# One water scrubber, two vapours: when the transfer-unit formula needs a constant $m$

The exhaust of a wafer dryer carries isopropanol vapour and a trace of an acid vapour HA left over from a wet etch. One packed tower washes both out with pure water. How tall must the packing be?

HA is a model acid, and its readings are made up for this exercise. Isopropanol is treated as a solute that does not dissociate. Cover the text below each **Stop** until you have an answer.

## The tower

Gas rises with molar flux $G$ and water falls with molar flux $L$. Index 1 marks the bottom (gas inlet), index 2 the top (gas outlet). Mole fractions are $y$ in the gas and $x$ in the water, where $x$ counts all dissolved solute, dissociated or not. They are quoted in ppm, with 1 ppm $=10^{-6}$.

| Quantity | Isopropanol | Acid HA |
|---|---|---|
| Inlet gas $y_1$ (ppm) | 500 | 100 |
| Required outlet gas $y_2$ (ppm) | 25 | 10 |
| Inlet water $x_2$ | 0 | 0 |

The fluxes are $G=$ 40 mol/(m² s) and $L=$ 60 mol/(m² s), so $\rho=L/G=$ 1.50.

The premises are steady, isothermal operation, constant $G$ and $L$, solutes that do not influence each other, and no transfer resistance on the water side. Let $y^*$ be the gas fraction in equilibrium with the local water, $k_y$ the constant gas-side coefficient and $a$ the interfacial area per packed volume. With $z$ measured downward from the top,

$$G\,\frac{dy}{dz}=k_y a\,(y-y^*).$$

Integration gives the packed height

$$Z=H_{OG}N_{OG},\qquad H_{OG}=\frac{G}{k_y a},\qquad N_{OG}=\int_{y_2}^{y_1}\frac{dy}{y-y^*}.$$

Both vapours are given the same assumed $H_{OG}=$ 0.6 m.

**Stop.** The integral needs $y^*$ as a function of $y$. Which balance links them?

The solute balance over the part of the tower above a given level does:

$$x=x_2+\frac{y-y_2}{\rho}.$$

Now suppose that $y^*=mx$ with constant $m$, and define $A=L/(mG)\neq1$. Then

$$y-y^*=\left(1-\frac1A\right)(y-mx_2)+\frac{y_2-mx_2}{A}.$$

This is linear in $y$. If it is positive at both ends, the integral is a logarithm:

$$N_{OG}=\frac{1}{1-1/A}\,\ln\!\left[\left(1-\frac1A\right)\frac{y_1-mx_2}{y_2-mx_2}+\frac1A\right].$$

This is Colburn's formula. For $A\to\infty$ and $x_2=0$ it becomes $\ln(y_1/y_2)$.

For isopropanol, take an assumed $m=$ 0.4. Then $A=$ 3.75 and $N_{OG}=$ 3.69.

## An attempt that is wrong

**This attempt contains an error, and its answer is wrong.**

1. An equilibrium reading on dilute HA solution gives $y^*=$ 5 ppm over water with $x=$ 7.5 ppm.
2. The solution is dilute, so $y^*=mx$ with $m=$ 0.667 throughout the tower.
3. Hence $A=$ 2.25, and Colburn's formula gives $N_{OG}=$ 3.23 for the acid.
4. Isopropanol needs 3.69 units, which is more. It therefore sets the height, $Z=$ 2.21 m, and the acid meets its limit with room to spare.

**Stop.** Which loading does the acid reach in the water at the bottom, and how would you test line 2 there?

## The symptom

The balance gives the bottom loading

$$x_1=\frac{y_1-y_2}{\rho},$$

which is 60 ppm. Line 2 predicts $y^*=$ 40 ppm over this water. A second equilibrium reading, taken at $x=$ 60 ppm, gives $y^*=$ 80 ppm, larger by a factor of 2.

The driving force at the bottom is therefore 20 ppm, while the attempt worked with 60 ppm.

## The faulty line

Line 2 is at fault. Small mole fractions justify constant $G$ and $L$. They do not make $y^*$ proportional to the total loading $x$ when the solute dissociates.

**Stop.** HA splits into H⁺ and A⁻. Does the undissociated share of the acid rise or fall as the loading grows?

Let $u$ be the mole fraction of undissociated HA in the water and $w$ that of A⁻. Take the acid as the sole source of ions, so that charge neutrality makes the fraction of H⁺ equal to $w$ too. For an ideal dilute solution in dissociation equilibrium,

$$\frac{w^2}{u}=K,\qquad x=u+w,\qquad y^*=m_A u.$$

Henry's law thus applies to $u$, with its own constant $m_A$. Put $t=\sqrt{u/K}$. Then

$$u=Kt^2,\qquad w=Kt,\qquad x=K(t^2+t),\qquad \frac{y^*}{x}=m_A\frac{t}{1+t}.$$

Both $x$ and $y^*/x$ increase with $t$. The undissociated share rises with loading, and the apparent $m$ rises with it. A value of $m$ read at one loading is too small at every higher loading and too large at every lower one.

## The mended derivation

**Find the two constants.** Eliminating $u$ and $w$ gives

$$x=\frac{y^*}{m_A}+\sqrt{\frac{K y^*}{m_A}}.$$

Call the dilute reading $(x_a,y_a)$ and the second one $(x_b,y_b)$, and let $r=\sqrt{y_b/y_a}$.

**Stop.** Which combination of the two readings removes the square root?

Subtracting $r$ times the first equation from the second does so:

$$m_A=\frac{y_b-r y_a}{x_b-r x_a},\qquad K=\frac{(x_a-y_a/m_A)^2}{y_a/m_A}.$$

The readings give $m_A=$ 2 and $K=$ 10 ppm.

**Rewrite the integral.** With $x_2=0$, the balance becomes $y=y_2+\rho K(t^2+t)$, so $dy=\rho K(2t+1)\,dt$. Define

$$q=\frac{y_2}{K},\qquad b=m_A-\rho,\qquad D(t)=q+\rho t-bt^2.$$

The driving force is then $y-y^*=K\,D(t)$, and

$$N_{OG}=\int_0^T\frac{\rho(2t+1)}{D(t)}\,dt,\qquad T=\frac{\sqrt{1+4x_1/K}-1}{2}.$$

Here $b=$ 0.500 is positive, so $D$ is concave. It is positive at both ends of the interval and hence everywhere between them.

**Stop.** The numerator is linear and the denominator quadratic. How would you split the integrand?

Since $D'(t)=\rho-2bt$, the numerator is

$$\rho(2t+1)=\frac{\rho}{b}\left[m_A-D'(t)\right].$$

The second term integrates to a logarithm of $D$. For the first, set $\Delta=\sqrt{\rho^2+4bq}$ and

$$\Lambda(T)=\ln\frac{2q+(\rho+\Delta)T}{2q+(\rho-\Delta)T}.$$

The product of the numerator and denominator in this logarithm is $4q\,D(T)$, and differentiation gives $\Lambda'(T)=\Delta/D(T)$. With $\Lambda(0)=0$, it follows that $\int_0^T dt/D=\Lambda(T)/\Delta$. Therefore

$$N_{OG}=\frac{\rho}{b}\left[\frac{m_A}{\Delta}\,\Lambda(T)-\ln\frac{D(T)}{q}\right].$$

This holds for $m_A>\rho$, pure inlet water and $D>0$ on the whole interval.

**Insert the values.** $T=$ 2, $q=$ 1 and $\Delta=$ 2.06 give

$N_{OG}=$ **4.74** for the acid.

## The size of the error

**Stop.** Which vapour sets the height now?

The acid does, because it needs more units than isopropanol.

| | Wrong attempt | Mended |
|---|---|---|
| $N_{OG}$, isopropanol | 3.69 | 3.69 |
| $N_{OG}$, acid | 3.23 | 4.74 |
| Vapour that sets the height | isopropanol | acid |
| Packed height (m) | 2.21 | 2.84 |

For isopropanol itself the error is zero. Without dissociation $w=0$ and $x=u$, so $y^*=mx$ holds at every loading and Colburn's formula stands.

For the acid, the attempt underestimates $N_{OG}$ by 31.9 percent. The shared tower comes out 0.630 m too short.

What leaves the short tower? Keep $y_1$ and the fluxes, set the mended $N_{OG}$ equal to the 3.69 units installed, and solve for $y_2$, which enters through $q$ and through $x_1=(y_1-y_2)/\rho$. The acid then leaves at 14.2 ppm instead of the required 10 ppm.

**Stop.** Would Colburn's formula be right for the acid if $m$ came from the bottom reading instead?

That reading gives $m=$ 1.33 and $N_{OG}=$ 6.24, which is too large. The apparent $m$ at the bottom exceeds its value at every level above, so this choice overstates $y^*$ and understates the driving force throughout the rest of the tower. The dilute reading makes the packing too short and the bottom reading makes it too tall. The mended integral uses the equilibrium that belongs to each level.

Loading $x$ runs from the top of the tower to the bottom in the plot, which shows the acid's operating line and three versions of its equilibrium, with $\rho=$ 1.50, $y_2=$ 10 ppm, $m_A=$ 2 and $K=$ 10 ppm held fixed. The driving force is the vertical gap between the operating line and the equilibrium. Beyond the dilute reading, the line through that reading falls below the curve and makes the gap too wide, whereas the line through the bottom reading lies above the curve between the two ends and makes it too narrow.

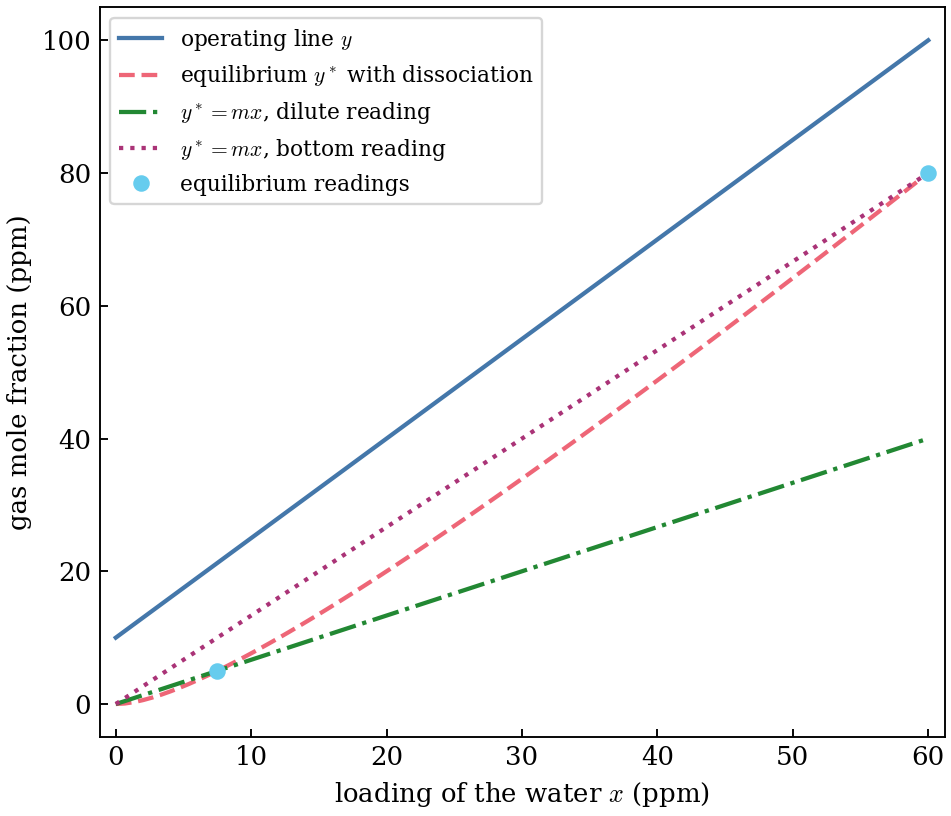

